\textbf{Question.} An electron beam of 12 keV strikes the basal-plane surface of wurtzite GaN at grazing incidence along $[11\bar{2}0]$, as in reflection high-energy electron diffraction (RHEED). The reciprocal lattice of a surface is an infinite family of rods. Why should the zeroth-zone reflections lie on a semicircle, what fixes its radius, and how many of them can reach the screen at a given glancing angle? Does the same count hold when the spots are drawn out into streaks? I would like to see this derived from the conservation laws.

\bigskip

\textbf{Answer.} The semicircle and the number of spots follow from energy conservation and the in-plane periodicity of the surface. Streaks can arise from a finite width of the rods, and that width can increase the count. I treat the infinite surface first and a finite island afterwards.

\subsection*{1. Premises and conventions}

The surface is parallel to the $xy$ plane, $z$ points into the vacuum, and $x$ lies along the projection of the incident beam on the surface. Write $\boldsymbol{\rho}=(x,y)$. The glancing angles $\theta_i$ and $\theta_f$ of the incident and outgoing waves are measured from the surface plane, with $0<\theta_i<\pi/2$. Reciprocal vectors include the factor $2\pi$. The premises are these.

\begin{enumerate}
\item The crystal acts as a static potential that is invariant under the translations $\mathbf{T}$ of a two-dimensional lattice. The potential vanishes above some height $z_0$, and no field acts between sample and screen.
\item The incident electron is a plane wave of kinetic energy $E$. The scattering is elastic, spin is ignored, and the linear scattering problem has a unique solution with outgoing or decaying scattered waves.
\item The screen is the plane $x=L$. Seen from the screen, the illuminated region is a point at the origin, so an outgoing wave makes a spot where the ray along its wavevector meets that plane.
\end{enumerate}

The relativistic relation $(E+m_ec^2)^2=(\hbar ck)^2+(m_ec^2)^2$, with $m_e$ the electron mass, gives the vacuum wavenumber
\begin{equation}\label{eq:k}
k=\frac{\sqrt{E\,(E+2m_ec^2)}}{\hbar c}.
\end{equation}
The incident wavevector has the normal component $-k\sin\theta_i$ and the in-plane part
\begin{equation}\label{eq:K}
\mathbf{K}=(K,0),\qquad K=k\cos\theta_i .
\end{equation}

\subsection*{2. In-plane momentum and the exit angle}

A translation by $\mathbf{T}$ leaves the potential unchanged and multiplies the incident wave by $e^{i\mathbf{K}\cdot\mathbf{T}}$. By linearity and uniqueness it multiplies the whole solution $\psi$ by the same factor. Hence $e^{-i\mathbf{K}\cdot\boldsymbol{\rho}}\psi$ is periodic in the plane and has a Fourier series:
\begin{equation}\label{eq:series}
\psi(\boldsymbol{\rho},z)=\sum_{\mathbf{G}}u_{\mathbf{G}}(z)\,e^{i(\mathbf{K}+\mathbf{G})\cdot\boldsymbol{\rho}} .
\end{equation}
The sum runs over the surface reciprocal vectors, defined by $e^{i\mathbf{G}\cdot\mathbf{T}}=1$ for all $\mathbf{T}$. Thus in-plane momentum is conserved up to $\hbar\mathbf{G}$. The symmetry puts no condition on the normal momentum, so each $\mathbf{G}$ labels a line along $z$ in reciprocal space, a rod.

Above $z_0$ the electron is free and has the energy $E$, so $(\nabla^2+k^2)\psi=0$. Inserting \eqref{eq:series} and using the independence of the Fourier components gives
\begin{equation}\label{eq:kappa}
u_{\mathbf{G}}''+\kappa_{\mathbf{G}}^2\,u_{\mathbf{G}}=0,\qquad
\kappa_{\mathbf{G}}^2=k^2-|\mathbf{K}+\mathbf{G}|^2 .
\end{equation}
The scattered part of each component is $r_{\mathbf{G}}\,e^{i\kappa_{\mathbf{G}}z}$, where $r_{\mathbf{G}}$ is an amplitude and $\kappa_{\mathbf{G}}$ is taken positive for an outgoing wave or positive imaginary for a decaying one. Its current along $z$ is proportional to $\mathrm{Im}(u^*u')$. This equals $|r_{\mathbf{G}}|^2\kappa_{\mathbf{G}}$ for real $\kappa_{\mathbf{G}}$ and vanishes when $\kappa_{\mathbf{G}}$ is imaginary or zero. A beam therefore carries electrons away from the surface when $\kappa_{\mathbf{G}}^2>0$, and I call it open in that case and closed otherwise. Geometrically, an open rod pierces the Ewald sphere of radius $k$.

For an open beam $\kappa_{\mathbf{G}}=k\sin\theta_f$. Expand $|\mathbf{K}+\mathbf{G}|^2=K^2+2\mathbf{K}\cdot\mathbf{G}+G^2$, use $k^2-K^2=k^2\sin^2\theta_i$ from \eqref{eq:K}, and divide \eqref{eq:kappa} by $k^2$:
\begin{equation}\label{eq:exit}
\boxed{\;\sin^2\theta_f=\sin^2\theta_i-\frac{G^2+2\,\mathbf{K}\cdot\mathbf{G}}{k^2}\;}
\end{equation}
For $\mathbf{G}=0$ this is the specular beam, $\theta_f=\theta_i$. The strength of the potential has not entered. Refraction and multiple scattering inside the crystal affect the amplitudes $r_{\mathbf{G}}$ and leave the directions \eqref{eq:exit} unchanged.

\subsection*{3. The rods of a hexagonal surface along $[11\bar{2}0]$}

Let the basal axes $\mathbf{a}_1$, $\mathbf{a}_2$ and $\mathbf{a}_3=-(\mathbf{a}_1+\mathbf{a}_2)$ have length $a$ and make angles of $2\pi/3$ with one another. The direction $[11\bar{2}0]$ is that of $\mathbf{a}_1+\mathbf{a}_2-2\mathbf{a}_3=3(\mathbf{a}_1+\mathbf{a}_2)$, and $\mathbf{a}_1+\mathbf{a}_2$ has length $a$. With $x$ along this direction, an unreconstructed surface has the primitive translations
\begin{equation}
\mathbf{T}_1=\mathbf{a}_1+\mathbf{a}_2=a\,(1,0),\qquad
\mathbf{T}_2=\mathbf{a}_2=a\left(\tfrac12,\tfrac{\sqrt3}{2}\right).
\end{equation}
Label the reciprocal vectors by integers $n$ and $m$ through $\mathbf{G}\cdot\mathbf{T}_1=-2\pi n$ and $\mathbf{G}\cdot\mathbf{T}_2=2\pi m$. The first condition fixes $G_x$. The second then reads $-\pi n+\tfrac{\sqrt3}{2}aG_y=2\pi m$, so
\begin{equation}\label{eq:G}
G_x=-\frac{2\pi n}{a},\qquad G_y=g\left(m+\frac n2\right),\qquad g=\frac{4\pi}{\sqrt3\,a}.
\end{equation}
Since $G^2=g^2(n^2+nm+m^2)$, the shortest distance between rods is $g$.

The rods with a common $n$ form the $n$th Laue zone. The zeroth zone consists of the vectors $\mathbf{G}=(0,mg)$, which are normal to $\mathbf{K}$. Its period corresponds to the distance $2\pi/g=\sqrt3\,a/2$ between the rows of lattice points that run along the beam.

\subsection*{4. The Laue circle}

All beams of zone $n$ share the forward component $K_n=K-2\pi n/a$. An open beam with $K_n>0$ meets the screen at the horizontal and vertical coordinates
\begin{equation}\label{eq:screen}
Y=L\,\frac{G_y}{K_n},\qquad Z=L\,\frac{\kappa_{\mathbf{G}}}{K_n}.
\end{equation}
By \eqref{eq:kappa}, $G_y^2+\kappa_{\mathbf{G}}^2=k^2-K_n^2$, which is independent of $m$. Therefore
\begin{equation}\label{eq:Rn}
Y^2+Z^2=R_n^2,\qquad R_n=L\,\frac{\sqrt{k^2-K_n^2}}{K_n}.
\end{equation}
The spots of one zone lie on a circle. Because $\kappa_{\mathbf{G}}>0$, they occupy its upper half, above the shadow edge $Z=0$ where the surface plane cuts the screen. The radius grows with $n$. A zone with negative $n$ has no open beam unless $K_n<k$, which requires $2\pi|n|/a<k(1-\cos\theta_i)$.

In the zeroth zone $\mathbf{K}\cdot\mathbf{G}=0$, and \eqref{eq:exit} becomes
\begin{equation}\label{eq:zero}
\sin^2\theta_f=\sin^2\theta_i-\left(\frac{mg}{k}\right)^2 .
\end{equation}
Setting $K_0=k\cos\theta_i$ in \eqref{eq:screen} and \eqref{eq:Rn} gives
\begin{equation}\label{eq:circle}
\boxed{\;R_0=L\tan\theta_i,\qquad Y_m=\frac{m\,gL}{k\cos\theta_i},\qquad Z_m=\sqrt{R_0^2-Y_m^2}\;}
\end{equation}
The radius depends on neither the energy nor the lattice constant. These two set the horizontal spacing of the spots, which is the same between all neighbours. The specular spot sits at the top of the semicircle, $(0,R_0)$. The incident ray, continued straight on, meets the screen at $(0,-R_0)$, so the centre of the circle lies midway between these two points.

\subsection*{5. The number of spots}

A zeroth-zone beam keeps its forward momentum, so its sideways momentum comes at the expense of the normal momentum: $(mg)^2+\kappa_{\mathbf{G}}^2=k^2\sin^2\theta_i$. The condition $\kappa_{\mathbf{G}}^2>0$ is then
\begin{equation}\label{eq:mu}
\boxed{\;|m|<\mu,\qquad \mu=\frac{k\sin\theta_i}{g}\;}
\end{equation}
The largest integer strictly below $\mu$ is $\lceil\mu\rceil-1$, where $\lceil\mu\rceil$ is the smallest integer not below $\mu$. Counting both signs of $m$ and the specular beam, the number of open zeroth-zone beams is
\begin{equation}\label{eq:N}
N=2\lceil\mu\rceil-1 .
\end{equation}
This is the number of spots on the semicircle, provided that the screen covers it and none of the amplitudes vanishes. As $\theta_i$ increases, the pair $\pm m$ emerges from the shadow edge at the threshold angle $\theta_m$ given by
\begin{equation}\label{eq:threshold}
\sin\theta_m=\frac{|m|\,g}{k}.
\end{equation}

\subsection*{6. Streaks and their number}

An infinite periodic surface gives discrete directions, hence spots. To obtain streaks, replace it by an island: a circular piece of the periodic crystal, of diameter $D$ and finite thickness. For this section add the premise that the scattering is described by the first Born approximation, that is, by single scattering without refraction.

The potential is $\sum_{\mathbf{G}}V_{\mathbf{G}}(z)e^{i\mathbf{G}\cdot\boldsymbol{\rho}}$ for $\rho<D/2$ and zero outside. The Born amplitude is proportional to its Fourier transform at the wavevector transfer. For an outgoing wave with in-plane wavevector $\mathbf{P}$ and normal transfer $Q_z$, this transform is
\begin{equation}
\sum_{\mathbf{G}}\tilde V_{\mathbf{G}}(Q_z)\,W\big(|\mathbf{P}-\mathbf{K}-\mathbf{G}|\big),
\end{equation}
where $\tilde V_{\mathbf{G}}$ is the transform of $V_{\mathbf{G}}$ along $z$ and $W$ is that of the disc. The angular integral gives the Bessel function $J_0$, and the radial one follows from $(sJ_1(s))'=sJ_0(s)$:
\begin{equation}\label{eq:W}
W(q)=2\pi\int_0^{D/2}\rho\,J_0(q\rho)\,d\rho=\frac{\pi D^2}{4}\,\frac{2J_1(qD/2)}{qD/2}.
\end{equation}
Each rod now has a central lobe of radius
\begin{equation}\label{eq:delta}
\delta=\frac{2j_1}{D},
\end{equation}
where $j_1=3.832$ is the first positive zero of $J_1$. Take $2\delta<g$, so that the central lobes do not overlap, and $\delta<K$, so that those of the zeroth zone scatter forwards. Take the island to be thin, in the sense that $\tilde V_{\mathbf{G}}(Q_z)$ is nonzero and varies little over the outgoing directions within the central lobe of its rod. As a convention, I count a streak as visible when some outgoing direction lies within the central lobe of its rod.

Outgoing directions fill the disc $|\mathbf{P}|<k$, with $\cos\theta_f=|\mathbf{P}|/k$. The lobe of order $m$ is a disc of radius $\delta$ whose centre lies at the distance
\begin{equation}
P_m=\sqrt{K^2+m^2g^2}
\end{equation}
from the origin. Two discs overlap when the distance between their centres is less than the sum of their radii, here $P_m<k+\delta$. Squaring and subtracting $K^2$ gives the condition and the number of streaks:
\begin{equation}\label{eq:mus}
\boxed{\;|m|<\mu_s=\frac{\sqrt{k^2\sin^2\theta_i+2k\delta+\delta^2}}{g},\qquad N_s=2\lceil\mu_s\rceil-1\;}
\end{equation}
Since $\mu_s>\mu$, there are at least as many streaks as spots, and $\mu_s\to\mu$ as $D\to\infty$. 

Across the lobe $|\mathbf{P}|$ runs from $P_m-\delta$ to $P_m+\delta$. The streak thus covers the exit angles between $\theta_-$ and $\theta_+$, with
\begin{equation}\label{eq:ends}
\cos\theta_\pm=\frac{P_m\mp\delta}{k}.
\end{equation}
If $P_m+\delta\ge k$, the streak reaches down to the shadow edge and $\theta_-=0$.

For the specular streak the ends lie at $Y=0$ and $Z=L\tan\theta_\pm$. Its sides are set by the two tangents from the origin to the lobe, which have $P_y/P_x=\pm\delta/\sqrt{K^2-\delta^2}$. Its length and width on the screen are therefore
\begin{equation}\label{eq:size}
\ell=L\,(\tan\theta_+-\tan\theta_-),\qquad w=\frac{2L\delta}{\sqrt{K^2-\delta^2}}.
\end{equation}
At fixed $\theta_i$ and to first order in $\delta$, \eqref{eq:ends} gives $\theta_\pm=\theta_i\pm\delta/(k\sin\theta_i)$. Then $\ell=2L\delta/(k\sin\theta_i\cos^2\theta_i)$ and $w=2L\delta/(k\cos\theta_i)$, so
\begin{equation}
\lim_{\delta\to0}\frac{\ell}{w}=\frac{1}{\sin\theta_i\cos\theta_i}=\frac{2}{\sin2\theta_i}\ge2 .
\end{equation}
At a given glancing angle and for sufficiently small $\delta$, the specular streak of the thin island is therefore elongated perpendicular to the shadow edge.

\subsection*{7. Numerical illustration}

Represent the basal plane of GaN by a model, an unreconstructed hexagonal net with an assumed lattice constant $a=0.32$ nm. The results below are those of this model. Take $E=12$ keV along $[11\bar{2}0]$, a glancing angle $\theta_i=4^\circ$ and a screen at $L=300$ mm.

Equations \eqref{eq:k} and \eqref{eq:G} give $k=564.5$ nm$^{-1}$ and $g=22.67$ nm$^{-1}$. The normal component is $k\sin\theta_i=39.38$ nm$^{-1}$, so $\mu=1.74$ and the infinite surface gives $N=3$ spots, with $m=0,\pm1$. By \eqref{eq:threshold}, this count holds for glancing angles between $\theta_1=2.30^\circ$ and $\theta_2=4.61^\circ$.

The spots lie on a semicircle of radius $R_0=21.0$ mm, at a horizontal spacing of 12.1 mm. The first-zone circle has the radius $R_1=84.2$ mm. No zone with negative $n$ is open, because $k(1-\cos\theta_i)=1.38$ nm$^{-1}$ is less than $2\pi/a=19.6$ nm$^{-1}$.

Now take an island with an assumed diameter $D=10$ nm. Its lobe radius $\delta=0.766$ nm$^{-1}$ satisfies $2\delta<g$ and $\delta<K$. Equation \eqref{eq:mus} gives $\mu_s=2.17$, hence $N_s=5$ streaks. The table lists the spots of the infinite surface, from \eqref{eq:zero} and \eqref{eq:circle}, beside the angular ranges of the island's streaks, from \eqref{eq:ends}.

\begin{center}
\begin{tabular}{c|ccc|cc}
$m$ & $|Y_m|$ (mm) & $Z_m$ (mm) & $\theta_f$ (deg) & $\theta_-$ (deg) & $\theta_+$ (deg) \\
\hline
$0$ & 0 & 21.0 & 4.00 & 2.66 & 4.99 \\
$\pm1$ & 12.1 & 17.2 & 3.27 & 1.33 & 4.43 \\
$\pm2$ & \multicolumn{3}{c|}{closed} & 0 & 1.93 \\
\end{tabular}
\end{center}

By \eqref{eq:size}, the specular streak is 12.3 mm long and 0.82 mm wide. The axes of the rods $m=\pm2$ miss the Ewald sphere by $P_2-k=0.448$ nm$^{-1}$, which is less than $\delta$. At the point of closest approach, on the shadow edge, the shape factor $W^2$ from \eqref{eq:W} is 0.24 of its peak value. These two rods give no spot on the Laue circle, yet each gives a streak rising from the shadow edge, and they cease to do so when the island diameter reaches $2j_1/(P_2-k)=17.1$ nm.

Compared with the spot count $N$ of the infinite surface, the streak count $N_s$ of the island steps up at smaller glancing angles, as the plot of both against $\theta_i$ shows for $E=12$ keV, $a=0.32$ nm and $D=10$ nm. The pair $m=\pm1$ gives streaks even at the smallest angles, and the pair $m=\pm2$ gives streaks from $3.5^\circ$ on but spots only above $\theta_2=4.6^\circ$. The intervals in which $N_s$ exceeds $N$ by two narrow with increasing order, and outside them the two counts agree.

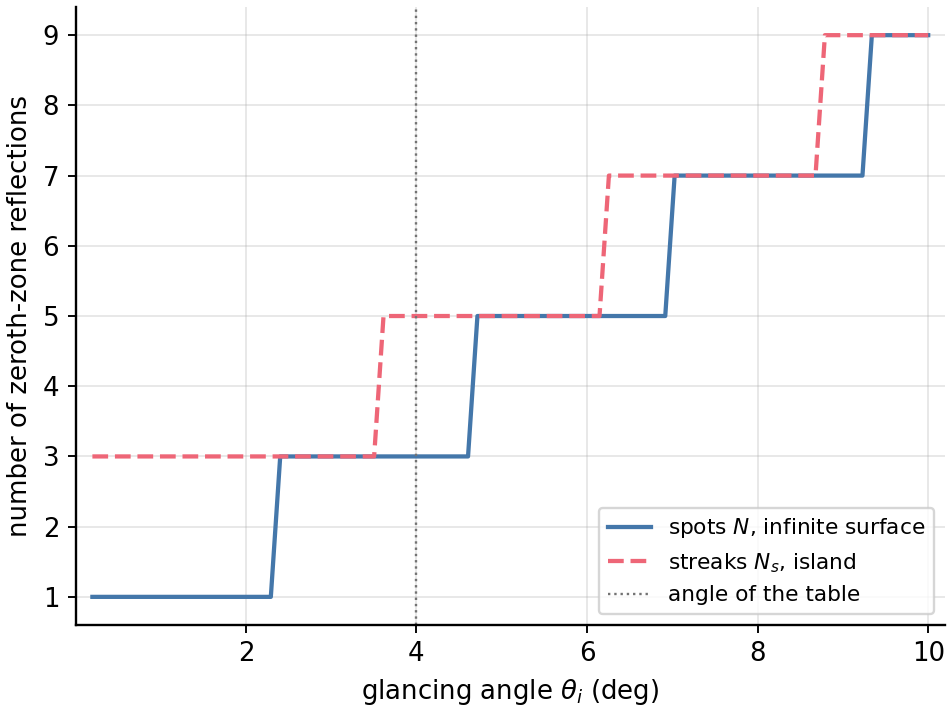

